# Thickness dispersion of a symmetric Lamb-wave resonator

A periodic electrode pattern on a plate selects a wavelength. The plate then decides the frequency. This section asks how the frequency of the lowest symmetric mode responds when the thickness, the wavelength or an elastic constant is changed.

## Model and conventions

The plate is homogeneous, isotropic and lossless, with full thickness $h$, density $\rho$, Young's modulus $E$ and Poisson's ratio $0\le\nu<1/2$. Its faces $z=\pm h/2$ are free of traction, and the electrodes have neither mass nor stiffness. Waves run along $x$ as $e^{i(kx-\omega t)}$, with real $k>0$, and nothing moves or varies along $y$. The bulk wave speeds satisfy

$$c_T^2=\frac{E}{2\rho(1+\nu)},\qquad g\equiv\frac{c_T^2}{c_L^2}=\frac{1-2\nu}{2(1-\nu)} .$$

The result to be used is, through second order in $kh$,

$$\omega=ck\,(1-\delta),\qquad c=\sqrt{\frac{E}{\rho(1-\nu^2)}},\qquad \delta=\frac{\nu^2k^2h^2}{24(1-\nu)^2}. \tag{1}$$

The quantity $\delta$ is the fractional frequency deficit relative to a thin plate with the same $k$.

## Derivation

A displacement symmetric about the midplane is the sum of a longitudinal part, with amplitude $A$, and a transverse part, with amplitude $B$:

$$u_x=ikA\cos pz+qB\cos qz,\qquad u_z=-pA\sin pz-ikB\sin qz,$$

where the common factor $e^{i(kx-\omega t)}$ is left out and

$$p^2=\frac{\omega^2}{c_L^2}-k^2,\qquad q^2=\frac{\omega^2}{c_T^2}-k^2 .$$

With the shear modulus $\mu=\rho c_T^2$, Hooke's law gives the stresses on planes of constant $z$:

$$\sigma_{xz}=\mu\left[-2ikpA\sin pz+(k^2-q^2)B\sin qz\right],$$

$$\sigma_{zz}=-\mu\left[(q^2-k^2)A\cos pz+2ikqB\cos qz\right].$$

Both must vanish at $z=h/2$. A nonzero pair $(A,B)$ then requires a vanishing determinant. For small $kh$ on the branch sought here, $q$ and the two cosines are nonzero, and division by them gives the symmetric Rayleigh–Lamb equation

$$(q^2-k^2)^2\,\frac{\tan(qh/2)}{q}+4k^2p\tan(ph/2)=0. \tag{2}$$

Let $X=\omega^2/(c_T^2k^2)$, so that $q^2=k^2(X-1)$ and $p^2=k^2(gX-1)$. The expansion $\tan y=y+y^3/3+\dots$ turns (2), after division by $k^4h/2$, into

$$(X-2)^2\left[1+\frac{(X-1)k^2h^2}{12}\right]+4(gX-1)\left[1+\frac{(gX-1)k^2h^2}{12}\right]=0 \tag{3}$$

through second order in $kh$. At zeroth order this is $X\left[X-4(1-g)\right]=0$. The propagating solution is

$$X_0=4(1-g)=\frac{2}{1-\nu},$$

which gives $\omega=ck$.

For the next order, write $X=X_0+\xi k^2h^2$. The derivative of $X(X-X_0)$ at $X_0$ is $X_0$, hence

$$\xi=-\frac{(X_0-2)^2(X_0-1)+4(gX_0-1)^2}{12X_0}.$$

The three combinations in the numerator are

$$X_0-2=\frac{2\nu}{1-\nu},\qquad X_0-1=\frac{1+\nu}{1-\nu},\qquad gX_0-1=-\frac{\nu^2}{(1-\nu)^2}.$$

The numerator therefore equals

$$\frac{4\nu^2\left[(1+\nu)(1-\nu)+\nu^2\right]}{(1-\nu)^4}=\frac{4\nu^2}{(1-\nu)^4},
\qquad\text{so}\qquad \xi=-\frac{\nu^2}{6(1-\nu)^3}.$$

Since $\omega\propto k\sqrt X$, the fractional frequency correction is $\xi k^2h^2/(2X_0)=-\delta$. This proves (1).

## What the deficit means

To leading order in $kh$ the normal stress $\sigma_{zz}$ vanishes throughout the plate. With no strain along $y$, Hooke's law then makes the thickness strain $-\nu/(1-\nu)$ times the strain along $x$. The faces move in where the plate is stretched and out where it is compressed:

$$u_z=-\frac{\nu}{1-\nu}\,z\,\frac{\partial u_x}{\partial x}.$$

The mean of $z^2$ over the thickness is $h^2/12$. The kinetic energy of the thickness motion, divided by that of the motion along $x$, is consequently

$$r=\frac{\nu^2k^2h^2}{12(1-\nu)^2}=2\delta .$$

Through second order, (1) can thus be written $\omega=ck/\sqrt{1+r}$. The deficit acts like added inertia at unchanged stiffness.

## The question

Consider an isotropic model of a silicon carbide plate with thickness 2 µm, operated at 200 MHz. The assumed parameters are $E=$ 400 GPa, $\rho=$ 3200 kg/m³ and $\nu=$ 0.2. All numerical results belong to this model.

The thin-plate speed is $c=$ 1.14 × 10⁴ m/s. Inverting (1) to the same order gives the reference wave number

$$k_0=\frac{\omega_0}{c}\left[1+\frac{\nu^2}{24(1-\nu)^2}\left(\frac{\omega_0h}{c}\right)^2\right],\qquad \omega_0=2\pi f_0 .$$

The wavelength is 57.0 µm, $k_0h=$ 0.220, and the reference deficit is $\delta_0=$ 1.26 × 10⁻⁴.

One item is changed at a time, starting from this reference state. What are the sign and size of the response in each case?

1. The thickness is doubled at fixed wavelength.
2. The thickness is halved at fixed wavelength.
3. The wavelength is halved at fixed thickness.
4. Young's modulus rises by 1 percent at fixed wavelength.
5. Poisson's ratio rises to an assumed value of 0.25 at fixed wavelength, with $E$ and $\rho$ unchanged.
6. The thickness is doubled, but the drive frequency is held fixed and the wavelength is free to adjust.

## Prediction by reasoning

**Thickness doubled.** Stretching stiffness and in-plane inertia both grow in proportion to $h$, so their ratio stays the same. The faces, however, move twice as far for the same strain. The kinetic share $r$ becomes four times as large, and the frequency falls. The deficit goes from $\delta_0$ to $4\delta_0$, a fractional change of $-3\delta_0$.

**Thickness halved.** The same argument runs backwards: the frequency rises. The deficit drops to $\delta_0/4$, so the gain is $3\delta_0/4$, one quarter of the loss on doubling. Further thinning can recover at most the whole deficit $\delta_0$ within (1).

**Wavelength halved.** The thin-plate frequency doubles because $k$ doubles. The deficit depends on the product $kh$, so it also becomes four times as large. The frequency rises, but it misses twice its old value by the fraction $3\delta_0$.

**Young's modulus raised.** The plate becomes stiffer and the frequency rises, by about half the fractional change in $E$. The shape of the motion is unaffected: (2), written in terms of $X$, contains just $kh$ and $\nu$. The deficit therefore stays where it was.

**Poisson's ratio raised.** Two effects compete. The constraint along $y$ stiffens the plate more strongly, since $1-\nu^2$ falls. At the same time the faces move more, which adds inertia. The first effect is of zeroth order in $kh$ and the second is of second order, so for sufficiently small $kh$ the frequency rises.

**Thickness doubled at fixed drive frequency.** The thicker plate carries a slower wave. At fixed frequency a slower wave has a shorter wavelength, so the response appears as a change of $k$: the wave number rises by the fraction $3\delta_0$, and the wavelength falls by the same fraction to this order.

## Prediction by calculation

For the first three changes, the ratio of two deficits factors gives

$$\frac{1-4\delta_0}{1-\delta_0}=1-3\delta_0+\dots,\qquad
\frac{1-\delta_0/4}{1-\delta_0}=1+\frac34\delta_0+\dots,$$

where the dots stand for terms of fourth order in $kh$. The changes in frequency are $-3\delta_0f_0$ on doubling the thickness and $+\tfrac34\delta_0f_0$ on halving it. Halving the wavelength gives $2f_0(1-3\delta_0)$, which lies $6\delta_0f_0$ below $2f_0$.

A fractional increase $\eta$ of Young's modulus multiplies the frequency by $\sqrt{1+\eta}$.

For Poisson's ratio, the logarithmic slope at fixed $k$, $h$, $E$ and $\rho$ is

$$\frac{\partial\ln\omega}{\partial\nu}=\frac{\nu}{1-\nu^2}-\frac{\nu k^2h^2}{12(1-\nu)^3} \tag{4}$$

through second order in $kh$. For $\nu>0$ it is positive when

$$k^2h^2<\frac{12(1-\nu)^2}{1+\nu}.$$

The right side decreases with $\nu$, so it is enough to test the upper end of the change. There it equals 5.40, while $k_0^2h^2=$ 0.0485. The stiffening wins over the whole interval. With $\nu_0$ and $\nu_1$ the old and new values, and $\delta_1$ the new deficit, the finite change is

$$\frac{f_1}{f_0}=\sqrt{\frac{1-\nu_0^2}{1-\nu_1^2}}\,\left[1-(\delta_1-\delta_0)\right]$$

to the same order. The first factor alone would raise the frequency by 2.39 MHz. The increase of the deficit takes back 19.9 kHz.

At fixed drive frequency, the inverted relation for $k$ gives a wavelength change of $-3\delta_0\lambda_0$, with $\lambda_0=2\pi/k_0$.

The table compares these predictions with numerical roots of (2). For the frequency entries, the ratio of the roots before and after the change is multiplied by $f_0$.

| Change | Response | From (1) | From (2) |
|---|---|---|---|
| Thickness doubled, $k$ fixed | frequency shift, kHz | −75.8 | −77.7 |
| Thickness halved, $k$ fixed | frequency shift, kHz | 19.0 | 19.1 |
| Wavelength halved, $h$ fixed | departure from $2f_0$, kHz | −152 | −155 |
| Young's modulus raised | frequency shift, MHz | 0.998 | 0.998 |
| Poisson's ratio raised | frequency shift, MHz | 2.37 | 2.37 |
| Thickness doubled, $f$ fixed | wavelength shift, nm | −21.6 | −22.2 |

The signs agree with the reasoning in all six cases. The two entries for Young's modulus coincide because $X$ is independent of $E$ at fixed $kh$ and $\nu$.

The fractional deficit $1-\omega/(ck)$ is plotted against $kh$ at fixed $\nu=$ 0.2, once from the numerical roots of (2) and once from (1). The curves are nearly indistinguishable at the reference value $k_0h$, but (1) increasingly underestimates the deficit as $kh$ grows. At $kh=2$ it gives 1.04 percent, while (2) gives 1.69 percent.

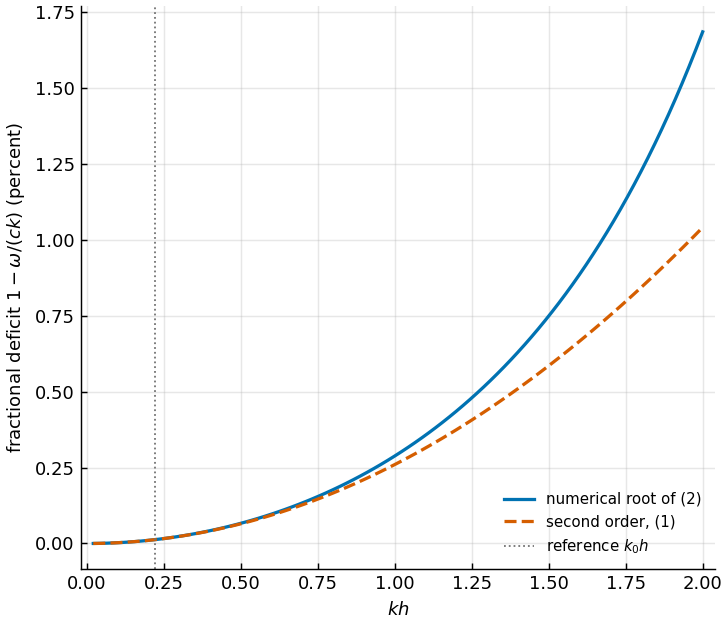

## Two consequences

Doubling the thickness changes the frequency by the fraction $-3\delta_0$. To first order in the modulus change, the same shift would follow from a fractional change of Young's modulus by $-6\delta_0=$ −7.58 × 10⁻⁴. A frequency reading alone cannot separate the two causes. Reading a second wavelength can: a modulus change shifts both frequencies by the same fraction, whereas the thickness contribution grows as $k^2$.

The response to thickness disappears when $\nu=0$. In that case $g=1/2$, and $X=2$ gives $p=0$ and $q=k$. The stress conditions are met with $B=0$ for every value of $kh$. The displacement is then uniform across the plate, $u_z$ vanishes, and $\omega=k\sqrt{E/\rho}$ holds without thickness dispersion. The thickness enters the frequency of this mode through the Poisson motion of the faces.